Titanium film from a ring-shaped racetrack at long throw

PROBLEM

A planar magnetron erodes its titanium target along a thin circular racetrack of radius a = 100 mm. A wafer of radius R = 150 mm faces the target, parallel to it and centred on the racetrack axis. The throw, measured from target plane to wafer plane, is h = 3a = 300 mm. The racetrack emits G = 2 × 10¹⁹ titanium atoms per second for a time τ = 60 s. The mass of a titanium atom is m = 47.867 amu. The model film has an assumed, uniform number density n = 5 × 10²² cm⁻³.

Premises of the model: emission is uniform around the ring; each ring element emits with a cosine distribution about the target normal; atoms fly straight to the wafer plane without collisions; every arriving atom sticks where it lands.

(a) Derive the thickness t(r) at distance r from the axis, and evaluate it at the centre and at the wafer edge.
(b) Find the curvature of the profile at the axis and the throw at which it vanishes. Compare the two throws at r = 50 mm and at the edge.
(c) Find the titanium mass collected by the wafer.

SOLUTION

Step 1. One element of the ring

An element that emits dG atoms per second sends dG cos θ/π into unit solid angle, where θ is measured from the target normal. Let d be the distance from the element to a point on the wafer. Unit wafer area there subtends the solid angle cos θ′/d², where θ′ is the angle of incidence.

Pause and predict: which power of d will the arriving flux contain?

The planes are parallel, so θ′ = θ and cos θ = h/d. The flux is therefore

dJ = dG cos²θ/(π d²) = dG h²/(π d⁴).

Two of the four powers come from the solid angle, and two come from the cosines.

Step 2. The whole ring

Let φ be the azimuth between the ring element and the wafer point. The law of cosines in the plane, together with the height h, gives

d² = A − B cos φ, with A = h² + r² + a² and B = 2ar.

Since A − B = h² + (r − a)² > 0, the denominator never vanishes. With dG = G dφ/(2π) and t = Jτ/n,

t(r) = [Gτ/(πn)] h² × (1/2π) ∫ dφ/(A − B cos φ)², taken over one full turn.

Pause and predict: can the squared denominator be obtained from a simpler integral?

Yes: differentiate the integral with the first power with respect to A. The substitution u = tan(φ/2) gives

∫ dφ/(A − B cos φ) = ∫ 2 du/[(A − B) + (A + B)u²] = 2π/√(A² − B²),

where u runs from −∞ to ∞. Applying −d/dA to both sides yields

∫ dφ/(A − B cos φ)² = 2πA/(A² − B²)^(3/2).

The thickness profile is thus

t(r) = [Gτ/(πn)] h² (h² + r² + a²)/[(h² + r² + a²)² − 4a²r²]^(3/2).

Unit check: Gτ/(πn) is a volume, and the remaining factor is an inverse area, so t is a length.

Step 3. Centre and edge

The prefactor is

Gτ/(πn) = (2 × 10¹⁹ s⁻¹ × 60 s)/(π × 5 × 10²² cm⁻³) = 7.64 mm³.

At r = 0 the formula reduces to t(0) = [Gτ/(πn)] h²/(h² + a²)²:

t(0) = 7.64 mm³ × (300 mm)²/(1.00 × 10⁵ mm²)² = 68.8 nm.

At the edge, r = R, so A = 1.225 × 10⁵ mm² and B = 30000 mm². Hence

t(R) = [Gτ/(πn)] h² A/(A² − B²)^(3/2) = 50.3 nm,

t(R)/t(0) = 0.731.

Step 4. The curvature at the axis

Pause and predict: at h = 3a, is the centre a local maximum or a local minimum of thickness?

Write S = h² + a² and s = r². Then A = S + s, and

A² − B² = S² + (2S − 4a²)s + s².

Dividing the profile by its central value and expanding to first order in s gives

t(r)/t(0) = 1 + s/S − (3/2)(2S − 4a²)s/S² + …
= 1 − 2(h² − 2a²) r²/(h² + a²)² + …

The curvature at the axis follows as

t″(0) = −4 t(0)(h² − 2a²)/(h² + a²)².

It is positive for h < √2 a, zero at h = √2 a, and negative for h > √2 a. At h = 3a the centre is therefore a local maximum. Numerically,

t″(0) = −0.193 nm/cm².

The curvature vanishes at h = √2 a = 141 mm.

Step 5. Does zero curvature give the more uniform wafer?

Pause and predict: will moving the wafer to h = √2 a raise the ratio t(R)/t(0)?

Put both throws into the full formula:

At r = 50 mm: t(r)/t(0) = 0.966 for h = 3a, and 0.989 for h = √2 a.
At r = 150 mm: t(r)/t(0) = 0.731 for h = 3a, and 0.591 for h = √2 a.

The shorter throw gives the ratio closer to one at the inner point, but the lower ratio at the edge. Zero curvature removes the r² term of the expansion about the axis; it does not make the thickness at r = R equal to that at the centre.

The plot below shows t(r)/t(0) from the axis to the wafer edge for both throws, with a = 100 mm held fixed. The curve for h = √2 a is the flatter one near the axis, but it crosses the curve for h = 3a at r ≈ 98 mm and stays below it out to the edge.

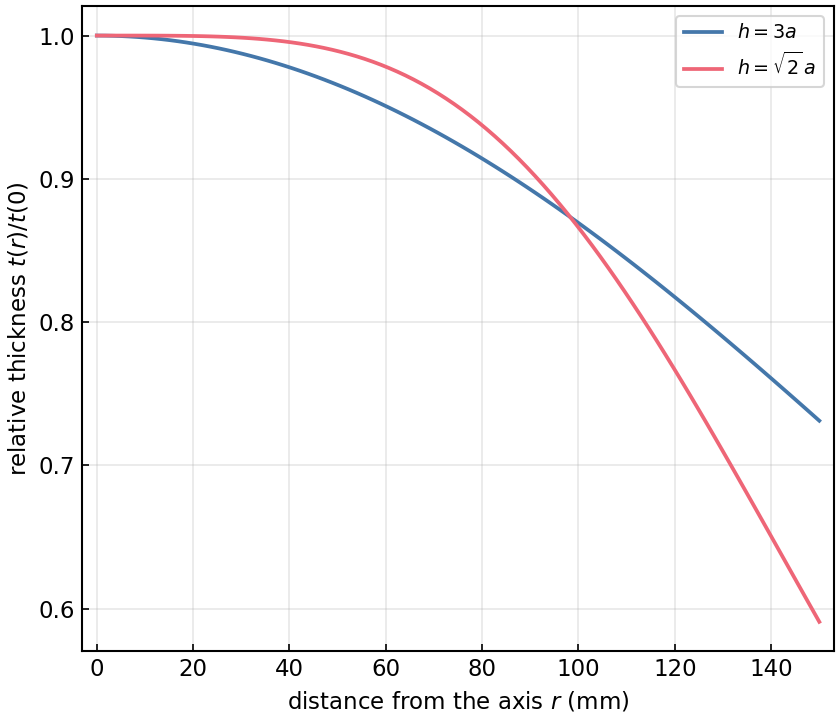

Step 6. The collected mass

The fraction of emitted atoms that lands on the wafer is

F = [n/(Gτ)] ∫ t(r) 2πr dr, from r = 0 to R.

Pause and predict: which substitution removes the factor r?

Again take s = r², so that 2r dr = ds. With D(s) = (S + s)² − 4a²s,

F = ∫ h²(S + s)/D^(3/2) ds, from s = 0 to R².

An antiderivative is −(S − s)/(2√D). Its derivative is [2D + (S − s)D′]/(4D^(3/2)), where D′ = 2(S + s) − 4a², and the bracket equals 4h²(S + s), as required. At s = 0 the antiderivative is −1/2, so

F = (1/2){1 − (h² + a² − R²)/√[(h² + a² + R²)² − 4a²R²]}.

As R → ∞ the fraction inside the braces tends to −1 and F tends to 1: an unbounded plane collects every emitted atom. For the given wafer

F = (1/2)[1 − (1.00 × 10⁵ mm² − 22500 mm²)/(1.188 × 10⁵ mm²)] = 0.174.

The collected mass is

M = mGτF = 47.867 amu × 2 × 10¹⁹ s⁻¹ × 60 s × 0.174 = 16.6 mg.

The assumed film density cancels from this mass. It enters the mean thickness,

GτF/(nπR²) = 59.0 nm,

which lies between the edge and centre values found in Step 3.

ANSWERS

(a) t(0) = 68.8 nm and t(R) = 50.3 nm for the model film.
(b) t″(0) = −0.193 nm/cm²; the curvature vanishes at h = √2 a = 141 mm. That throw gives the ratio closer to one at r = 50 mm and the lower ratio at the edge.
(c) M = 16.6 mg of titanium.